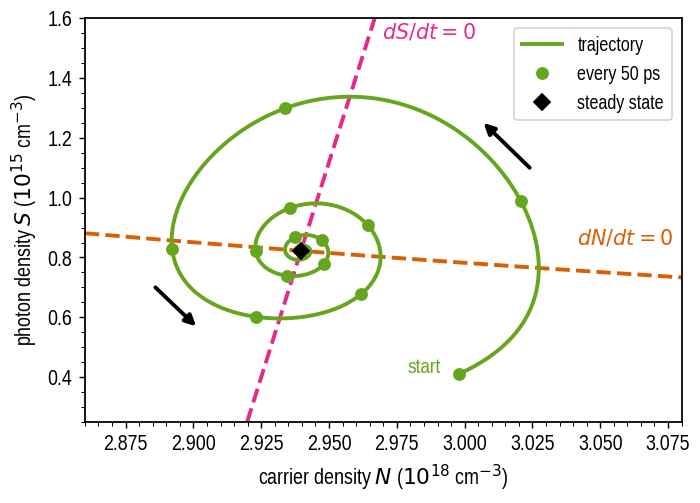

The graph is a map of the state of a semiconductor laser. The horizontal axis gives the carrier density $N$, the number of electrons per volume available to make light, from 2.86 to 3.08 in units of $10^{18}$ cm⁻³. The vertical axis gives the photon density $S$, the amount of light in the laser, from 0.25 to 1.6 in units of $10^{15}$ cm⁻³. Time has no axis. It runs along a solid green curve, on which green dots mark every 50 picoseconds (ps).

The curve begins at a dot labelled "start", in the lower right part of the map, at $N \approx 3.00$ and $S \approx 0.41$. It climbs to the right, bends back over the top, comes down on the left and returns along the bottom. Two black arrows confirm the direction, which is anticlockwise. Each turn lies inside the one before, and the spiral winds into a black diamond, the steady state, at $N \approx 2.94$ and $S \approx 0.82$.

Two dashed lines cross at the diamond. The orange one, labelled $dN/dt = 0$, runs across the whole map and slopes gently down to the right. On it, the carrier density is momentarily constant. The magenta one, labelled $dS/dt = 0$, is steep and leans to the right as it rises. On it, the light is momentarily constant. The green curve therefore runs exactly vertically wherever it crosses orange, and exactly horizontally wherever it crosses magenta.

**Why the state circles**

The curve comes from a calculation with two rate equations, one for carriers and one for light, at a fixed current of 2.6 mA and without heating. The current supplies carriers, and light uses them up by stimulating them to emit more light.

At the start there is only about half the steady amount of light, so carriers are used up too slowly and accumulate. Extra carriers amplify the light, which grows past its steady value. The strong light then drains the carriers, amplification falls below the losses, and the light fades. With little light left, the carriers recover and the next turn begins.

The dots time this cycle. From the dot at $N \approx 3.02$, $S \approx 0.99$ to the one in nearly the same direction from the diamond, a turn later at $N \approx 2.96$, $S \approx 0.91$, there are five steps. One turn takes about 250 ps, so the laser's brightness oscillates about 4 billion times per second.

**Why the circling dies out**

This cycle explains a loop, but not why the loop shrinks. The reason is in the tilt of the dashed lines.

Follow the green curve over the top of its first turn. The light stops growing where the curve meets the magenta line, at $N \approx 2.96$. Were that line upright through the diamond, the light would go on growing until the carriers had fallen to 2.94. Because it leans to the right, the curve, coming from the right, meets it sooner. Along the bottom the curve comes from the left, and there the line lies to the left of the diamond: again the meeting is early.

The orange line does the same for the carriers. On the right, where the curve is rising, the line lies lower than the diamond. On the left, where the curve is falling, it lies higher. So all four turning points of a cycle come early, and each swing is cut short. With a level orange line and an upright magenta one, this model would give closed loops, and the laser would flicker for ever.

Each tilt has a physical cause:

- **Magenta:** strong light slightly weakens the amplification that each carrier provides, an effect called gain compression. More light therefore needs more carriers to sustain it.
- **Orange:** when there are more carriers, more are lost without any help from the laser light, and each photon also uses them up faster. Less light is then enough to balance the supply.

**How fast it settles**

Measure how far the curve reaches to the right of the diamond. The first turn gets to about 3.027, an excess of 0.087. The second gets to about 2.969, an excess of 0.029. One turn leaves a third of the swing. Apply the same factor once more, and the rightmost point of the third turn can be predicted and then checked on the innermost clear loop.

Which tilt matters more? The swings shrink as $e^{-\gamma t/2}$, where $t$ is time and $\gamma$ is the damping rate, here 8.6 per nanosecond. If gain compression is made 22 times weaker in the same model, the magenta line stands almost upright and $\gamma$ drops to 3.0 per nanosecond. A turn then lasts 0.24 ns, and the fraction of the swing left after it is $e^{-3.0 \times 0.24/2} \approx 0.70$, instead of a third.

So gain compression supplies most of the damping, but the steady state would be stable even with hardly any of it. The slope of the orange line would still bring the laser to rest, over many more turns. An effect that makes the laser a slightly poorer amplifier is also what lets its light settle quickly.

The run behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
